\section*{Running coupling and plasma frequency of a Weyl liquid: a four-direction model}

\textbf{Problem.} A liquid at $T=0$ has $g$ isotropic Weyl nodes with $H=\hbar v\,\boldsymbol\sigma\cdot\mathbf k$ ($\boldsymbol\sigma\to-\boldsymbol\sigma$ for the opposite chirality); a Dirac node counts as two. In SI units, with relative permittivity $\epsilon$, the interaction is
\begin{equation}
V(q)=\frac{e^2}{\epsilon_0\epsilon q^2}=\frac{4\pi\alpha\hbar v}{q^2},\qquad
\alpha=\frac{e^2}{4\pi\epsilon_0\epsilon\hbar v}.
\end{equation}
Represent each momentum shell by as few directions as possible. Find the running of $\epsilon$, $v$ and $\alpha$ and the plasma frequency, and compare with the continuum.

\textbf{Premises.} The interaction is instantaneous and conserves the node index. Shells of radius $k$ are eliminated from $k=\Lambda/2$ downward, each to first order in the current $\alpha$. The flow parameter is $l=\ln(\Lambda/2k)$, and the values at $l=0$ are $\epsilon_b$, $v_0$, $\alpha_0$. Until part (e) the lower band is full and the upper band empty.

\subsection*{(a) The model}
Replace a shell by four two-level systems per node, at the wave vectors $k\mathbf u_a$ with
\begin{equation}
\sqrt3\,\mathbf u_a=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).
\end{equation}
Each has the weight $w=k^3\,dl/8\pi^2$, a quarter of the shell's wave vectors per volume. These directions share two moments with the sphere:
\begin{equation}\label{eq:mom}
\frac14\sum_a\mathbf u_a=0,\qquad \frac14\sum_a u_{ai}u_{aj}=\frac{\delta_{ij}}3 .
\end{equation}
Three or fewer vectors with zero sum lie in a plane and violate the second condition, so four is the minimum.

\subsection*{(b) Screening}
A potential with $q\ll k$ lifts an electron from the lower band at $k\mathbf u_a$ to the upper band at $k\mathbf u_a+\mathbf q$, at the cost $\Delta=2\hbar vk$. With $\theta_a$ the angle between these wave vectors, the squared spinor overlap is, to order $q^2$,
\begin{equation}
|M_a|^2=\frac{1-\cos\theta_a}{2}=\frac{q^2-(\mathbf q\cdot\mathbf u_a)^2}{4k^2},\qquad
\sum_a|M_a|^2=\frac{2q^2}{3k^2}.
\end{equation}
Linear response at frequency $\omega$ gives
\begin{equation}\label{eq:eps}
\frac{d\epsilon}{\epsilon}=V(q)\,gw\sum_a\frac{2\Delta|M_a|^2}{\Delta^2-(\hbar\omega)^2}
=\frac{g\alpha}{3\pi}\,\frac{dl}{1-(\hbar\omega/\Delta)^2}.
\end{equation}

\subsection*{(c) Velocity}
An electron at $p\ll k$ exchanges with the occupied states of its own node, whose projectors are $(1-\boldsymbol\sigma\cdot\mathbf u_a)/2$. To first order in $p$, $V(|\mathbf p-k\mathbf u_a|)=V(k)(1+2\,\mathbf p\cdot\mathbf u_a/k)$, and \eqref{eq:mom} yields
\begin{equation}\label{eq:sig}
d\Sigma=-w\sum_aV(|\mathbf p-k\mathbf u_a|)\,\frac{1-\boldsymbol\sigma\cdot\mathbf u_a}{2}
=\text{const}+\frac{2\alpha}{3\pi}\,\hbar v\,\boldsymbol\sigma\cdot\mathbf p\;dl .
\end{equation}
The constant is absorbed in the zero of energy.

\subsection*{(d) Running coupling}
Since $\alpha\propto1/\epsilon v$, equations \eqref{eq:eps} at $\omega=0$ and \eqref{eq:sig} give
\begin{equation}\label{eq:flow}
\frac{d\epsilon}{dl}=\frac{g\alpha\epsilon}{3\pi},\qquad
\frac{dv}{dl}=\frac{2\alpha v}{3\pi},\qquad
\frac{d\alpha}{dl}=-\frac{(g+2)\alpha^2}{3\pi}.
\end{equation}
With $X=1+(g+2)\alpha_0l/3\pi$ the solution is
\begin{equation}\label{eq:sol}
\alpha=\frac{\alpha_0}{X},\qquad v=v_0X^{2/(g+2)},\qquad \epsilon=\epsilon_bX^{g/(g+2)}.
\end{equation}

\subsection*{(e) Plasma frequency}
Add electrons of density $n=gk_F^3/6\pi^2$. Below $k_F$ both bands are full, so transitions are blocked and the occupied projector contains no $\boldsymbol\sigma$. The model therefore follows \eqref{eq:flow} down to $l_F=\ln(\Lambda/2k_F)$ and stops. Stars denote values there, and $E_F\equiv\hbar v^*k_F$.

Let the added carriers be collisionless and feel the Hartree potential, screened by the static $\epsilon^*$; by \eqref{eq:eps} this presumes $(\hbar\omega)^2\ll(2E_F)^2$. The Fermi surface is four patches, each with density of states $N/4$, where $N=gk_F^2/2\pi^2\hbar v^*$. Their energy displacements $\phi_a$ obey the kinetic equation
\begin{equation}\label{eq:kin}
\omega\phi_a=v^*\,\mathbf q\cdot\mathbf u_a\Big(\phi_a+\frac{VN}{4}\sum_b\phi_b\Big).
\end{equation}
For $\mathbf q$ along $z$, $v^*\mathbf q\cdot\mathbf u_a=\pm\Omega$ with $\Omega=v^*q/\sqrt3$. Two modes carry no charge and have $\omega=\pm\Omega$. In the other two, patches of equal sign move together with amplitudes $\phi_\pm$:
\begin{equation}
\omega(\phi_++\phi_-)=\Omega(\phi_+-\phi_-),\qquad
\omega(\phi_+-\phi_-)=\Omega(1+VN)(\phi_++\phi_-).
\end{equation}
Hence $\omega^2=\Omega^2(1+VN)$, and $q\to0$ gives
\begin{equation}\label{eq:wp}
\boxed{\hbar\omega_p=E_F\sqrt{\frac{2g\alpha^*}{3\pi}}}
\end{equation}
By \eqref{eq:sol}, $\omega_p\propto n^{1/3}X^{-(g-2)/(2g+4)}$ at $l=l_F$. For $g>2$ the power law $n^{1/3}$ thus carries a logarithmic factor. The local exponent is
\begin{equation}
\eta=\frac{d\ln\omega_p}{d\ln n}=\frac13+\frac{(g-2)\alpha^*}{18\pi}.
\end{equation}

\subsection*{(f) Comparison with the continuum}
Equations \eqref{eq:eps} and \eqref{eq:sig} use no angular information beyond \eqref{eq:mom}, so the full sphere gives the same flow \eqref{eq:flow}. On the sphere, \eqref{eq:kin} becomes $1=VN\langle v^*\mathbf q\cdot\mathbf u/(\omega-v^*\mathbf q\cdot\mathbf u)\rangle$. Its right side tends to $VN(v^*q)^2/3\omega^2$ as $q\to0$, which reproduces \eqref{eq:wp}.

For the undoped continuum at finite $q$ and fixed $v_0$, put $k'=|\mathbf k+\mathbf q|$, $s=k+k'$ and $t=k-k'$, with the cutoff $s<\Lambda$. Then $\Delta=\hbar v_0s$, $|M|^2=(q^2-t^2)/4kk'$ and $d^3k=\pi kk'\,ds\,dt/q$. The static random-phase permittivity is
\begin{equation}
\frac{\epsilon(q)}{\epsilon_b}=1+\frac{g\alpha_0}{4\pi q^3}\int_q^\Lambda\frac{ds}{s}\int_{-q}^{q}(q^2-t^2)\,dt
=1+\frac{g\alpha_0}{3\pi}\ln\frac{\Lambda}{q}.
\end{equation}
This equals \eqref{eq:sol} to first order in $\alpha_0$ at $2k=q$. To first order in $\alpha_0$, $\epsilon^*$ is therefore the static permittivity of the undoped continuum at $q=2k_F$.

\subsection*{(g) Numbers}
Take a model semimetal with the assumed values $g=24$, $v_0=300$ km/s, $\epsilon_b=30$ and $\Lambda=2$ nm$^{-1}$, so that $\alpha_0=0.243$. Three densities give:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n/(10^{17}\,\mathrm{cm^{-3}})$ & $l_F$ & $\alpha^*$ & $v^*/v_0$ & $E_F$ (meV) & $\hbar\omega_p$ (meV) & $\eta$\\
\hline
0.10 & 3.54 & 0.0721 & 1.10 & 6.31 & 3.82 & 0.361\\
1.0 & 2.77 & 0.0851 & 1.08 & 13.4 & 8.84 & 0.366\\
10 & 2.00 & 0.104 & 1.07 & 28.5 & 20.7 & 0.374\\
\hline
\end{tabular}
\end{center}

At the highest density the unrenormalized $v_0$ and $\alpha_0$ would give the larger value $\hbar\omega_p=29.7$ meV.

The plot below shows the plasma frequency divided by its unrenormalized value, $\omega_p/\omega_p^{0}=X^{-(g-2)/(2g+4)}$, against the density for several node numbers $g$, at fixed $\alpha_0=0.243$ and $\Lambda=2$ nm$^{-1}$. For $g=2$ the growth of $v$ exactly compensates that of $\epsilon$, and the pure $n^{1/3}$ law survives. For more nodes screening prevails, and the ratio falls further below one as $g$ increases or as the density decreases, which lets the flow run longer.

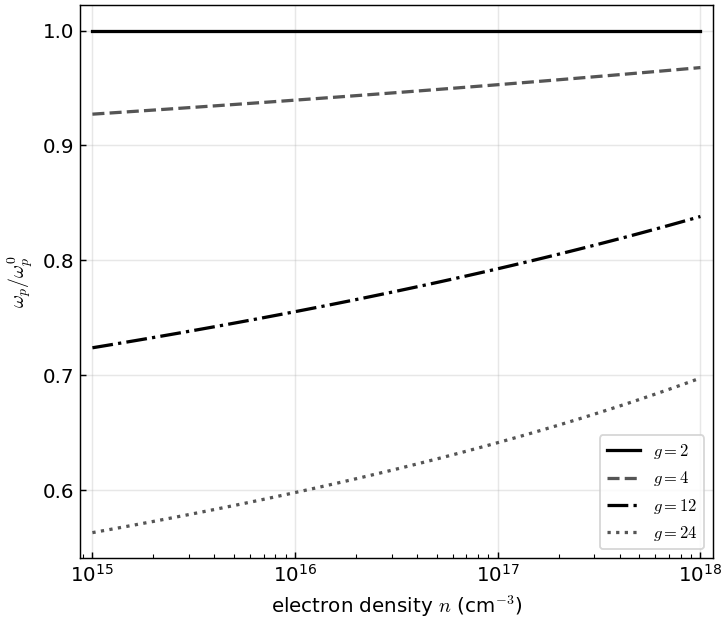

To check the static premise, integrate the frequency-dependent part of \eqref{eq:eps} over $k_F<k<\infty$ at fixed $v^*$. With $x=\hbar\omega/2E_F<1$ and $b=g\alpha^*/3\pi$, this multiplies $\epsilon^*$ by $1-(b/2)\ln(1-x^2)$, and the plasmon condition becomes
\begin{equation}
x^2\Big[1-\frac b2\ln(1-x^2)\Big]=\frac b2 .
\end{equation}
At the highest density the root is $x=0.360$, which lies 0.91\,\% below the value $\sqrt{b/2}=0.364$ of \eqref{eq:wp}.